\textbf{Question: What does the decay of the potential in an oxide-lined mesa tell me about its permittivity?}

I am modelling a 4H-SiC trench Schottky diode. A long mesa of width $m$ = 1.5 $\mu$m is lined on both walls with SiO$_2$ of thickness $t$ = 80 nm, backed by grounded metal. The standard errors of these dimensions are $\sigma_m$ = 20 nm and $\sigma_t$ = 2 nm.

A small step in reverse bias changes the potential on the centre line of the mesa by $u$, at a distance $y$ from the trench bottom towards the Schottky contact. The readings below are made up for the exercise and rounded. Each has a relative standard error $\eta$ = 1\,\%, and all errors are independent.

\begin{center}
\begin{tabular}{l|ccccc}
$n$ & 1 & 2 & 3 & 4 & 5 \\ \hline
$y_n$ ($\mu$m) & 2.0 & 2.5 & 3.0 & 3.5 & 4.0 \\
$u_n$ (mV) & 101 & 43.2 & 19.0 & 8.18 & 3.60
\end{tabular}
\end{center}

I expected $u\propto\exp(-\pi y/m)$, but the readings fall more slowly. What is the screening length, what permittivity ratio $r=\varepsilon_{\mathrm{ox}}/\varepsilon_s$ does it imply, and how well is $r$ determined?

\textbf{Answer}

Your decay constant $\pi/m$ puts the zero of the perturbation on the mesa wall. With a liner the zero lies on the metal behind the oxide, and the resulting slower decay carries the information on $r$.

\textbf{The forward problem.} Take both materials as uniform isotropic dielectrics, with the mesa at $|x|<m/2$, the metal at $|x|=m/2+t$, and no variation along the trench. Let the mesa be fully depleted before and after the step, with no change in bulk or interface charge. The potential change $\phi(x,y)$ then obeys Laplace's equation in each material. Take the contact to be so distant that solutions growing with $y$ can be dropped.

Modes odd in $x$ vanish on the centre line and do not enter your readings. An even mode that is continuous at the wall and zero on the metal is, for $x\ge0$,
\begin{equation}
\phi=Ce^{-ky}
\begin{cases}
\cos kx, & x\le m/2,\\[4pt]
\dfrac{\cos(km/2)}{\sin kt}\,\sin k(m/2+t-x), & x\ge m/2.
\end{cases}
\end{equation}
Continuity of $\varepsilon\,\partial\phi/\partial x$ at the wall requires $\varepsilon_s\sin(km/2)=\varepsilon_{\mathrm{ox}}\cos(km/2)\cot kt$, or
\begin{equation}\label{eq:mode}
\tan\frac{km}{2}\,\tan kt=r .
\end{equation}
For $t<m/2$ the left side rises monotonically from zero to infinity on $0<k<\pi/m$. The smallest positive root therefore lies in this interval, and it defines the screening length $\lambda=1/k>m/\pi$. For $kt\ll1$, replacing $\tan kt$ by $kt$ gives the thin-oxide form
\begin{equation}\label{eq:thin}
k\tan\frac{km}{2}=\frac{\varepsilon_{\mathrm{ox}}}{\varepsilon_s t}.
\end{equation}

\textbf{From the readings to $k$.} Assume that the lowest mode alone contributes, so that $\ln u$ is linear in $y$ with slope $-k$. To first order in $\eta$, each $\ln u_n$ has standard error $\eta$, so the points have equal weight. With spacing $\Delta$ = 0.5 $\mu$m and $\sum_n(n-3)^2=10$, least squares gives
\begin{equation}
k=-\frac{\sum_n(n-3)\ln u_n}{10\Delta}
=\frac{2\ln(u_1/u_5)+\ln(u_2/u_4)}{10\Delta}.
\end{equation}
The variances of the independent terms add:
\begin{equation}
\sigma_k^2=\frac{\eta^2\sum_n(n-3)^2}{(10\Delta)^2}=\frac{\eta^2}{10\Delta^2}.
\end{equation}
Your data yield $k$ = (1.667 $\pm$ 0.006) $\mu$m$^{-1}$, with $\chi^2$ = 2.2 for three degrees of freedom. Since $\sigma_\lambda=\sigma_k/k^2$, the screening length is $\lambda$ = (600 $\pm$ 2) nm, against $m/\pi$ = 477 nm.

\textbf{From $k$ to $r$.} The fitted value has $km/\pi$ = 0.796, which is on the lowest branch, and substitution in \eqref{eq:mode} gives $r$ = 0.403. Equation \eqref{eq:thin} would give a value lower by the fraction $1-kt/\tan kt$ = 0.59\,\%.

With this $r$, the next even root of \eqref{eq:mode} is $k_2$ = 5.18 $\mu$m$^{-1}$. If that mode had the same amplitude as the lowest at $y=0$, it would add a fraction $e^{-(k_2-k)y_1}$ = 0.089\,\% to the first reading and less to the others. This is below $\eta$, consistent with the single-mode fit.

\textbf{How the errors carry through.} Take the logarithm of \eqref{eq:mode} and use $d\ln\tan z=2\,dz/\sin2z$:
\begin{equation}
\frac{dr}{r}=(A+B)\frac{dk}{k}+A\frac{dm}{m}+B\frac{dt}{t},
\qquad A=\frac{km}{\sin km},\quad B=\frac{2kt}{\sin 2kt}.
\end{equation}
The fit for $k$ used neither $m$ nor $t$, so the three errors are independent, and to first order
\begin{equation}
\left(\frac{\sigma_r}{r}\right)^2=(A+B)^2\left(\frac{\sigma_k}{k}\right)^2
+A^2\left(\frac{\sigma_m}{m}\right)^2+B^2\left(\frac{\sigma_t}{t}\right)^2 .
\end{equation}
Here $A$ = 4.18 and $B$ = 1.01. The contributions to $\sigma_r/r$ are 2.0\,\% from the slope, 5.6\,\% from the width and 2.5\,\% from the oxide thickness. In quadrature they make 6.4\,\%, so
\begin{equation}
r = 0.403 \pm 0.026.
\end{equation}
With an assumed relative permittivity $\varepsilon_{\mathrm{ox}}$ = 3.9, taken as free of error, the model's semiconductor has $\varepsilon_s$ = 9.7 $\pm$ 0.6.

\textbf{Why the width contributes most.} Solve \eqref{eq:mode} for $m$ and expand in $t$ at fixed $\lambda$ and $r$:
\begin{equation}
\begin{aligned}
m&=\pi\lambda-2\lambda\arctan\frac{\tan(t/\lambda)}{r}\\
&=\pi\lambda-\frac{2t}{r}+\frac{2t^3}{3\lambda^2}\left(\frac1{r^3}-\frac1r\right)+O(t^5).
\end{aligned}
\end{equation}
To first order in $t$, then, $\lambda=(m+2t/r)/\pi$. Each liner acts as an extra thickness $t/r$ of semiconductor, and your $k=\pi/m$ is recovered as $t\to0$.

The ratio $r$ is thus read from the difference $\pi\lambda-m$ = 385 nm, and the whole width error of 20 nm falls on that difference. At this order, an offset common to all widths and an equal change in $2t/r$ produce the same $\lambda$, so a series of mesas with the same liner would separate them through the $t^3$ and higher terms alone. Of your three errors, $\sigma_m$ is the one whose removal would reduce $\sigma_r$ most.

Compared with your fitted $\lambda$ = 600 nm in the figure is the screening length that \eqref{eq:mode} gives as a function of $r$, at $t$ = 80 nm, for the width $m$ = 1.5 $\mu$m and for $m\pm\sigma_m$. All three curves lie above $m/\pi$ and fall as $r$ grows. They are close together, but their slope is so gentle that a change of 20 nm in the width moves the crossing with the fitted value by about 5.6\,\% in $r$.

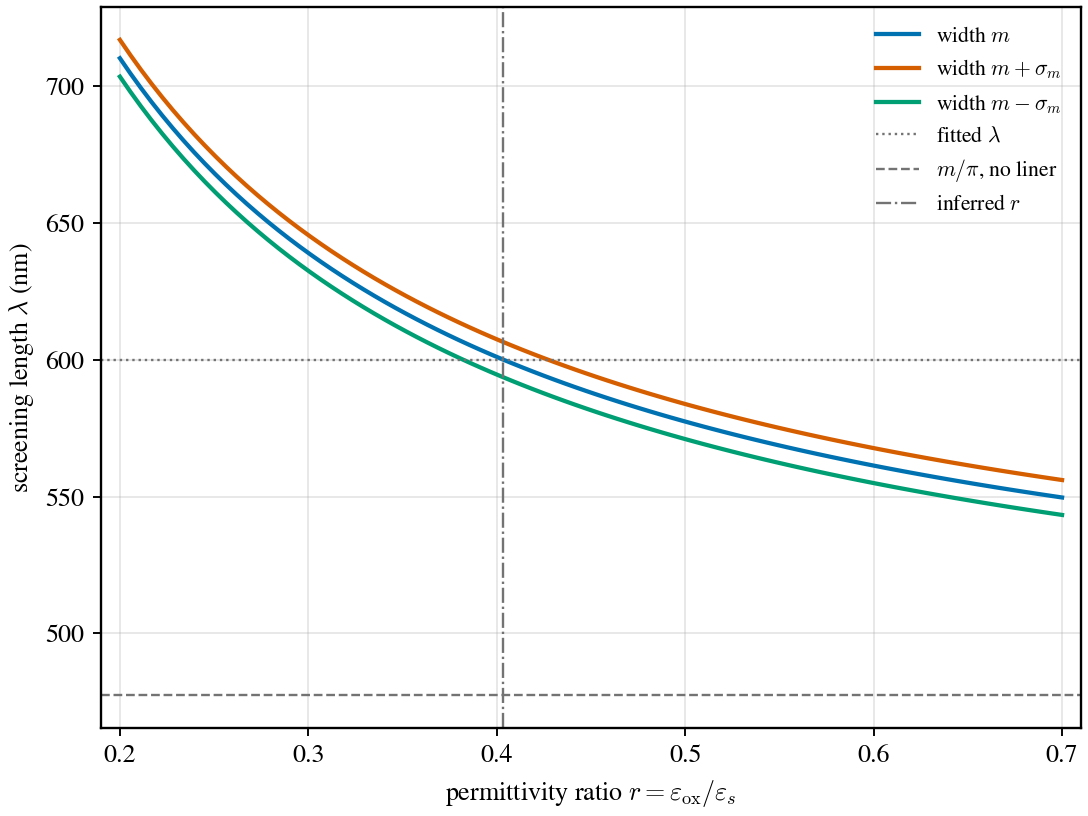

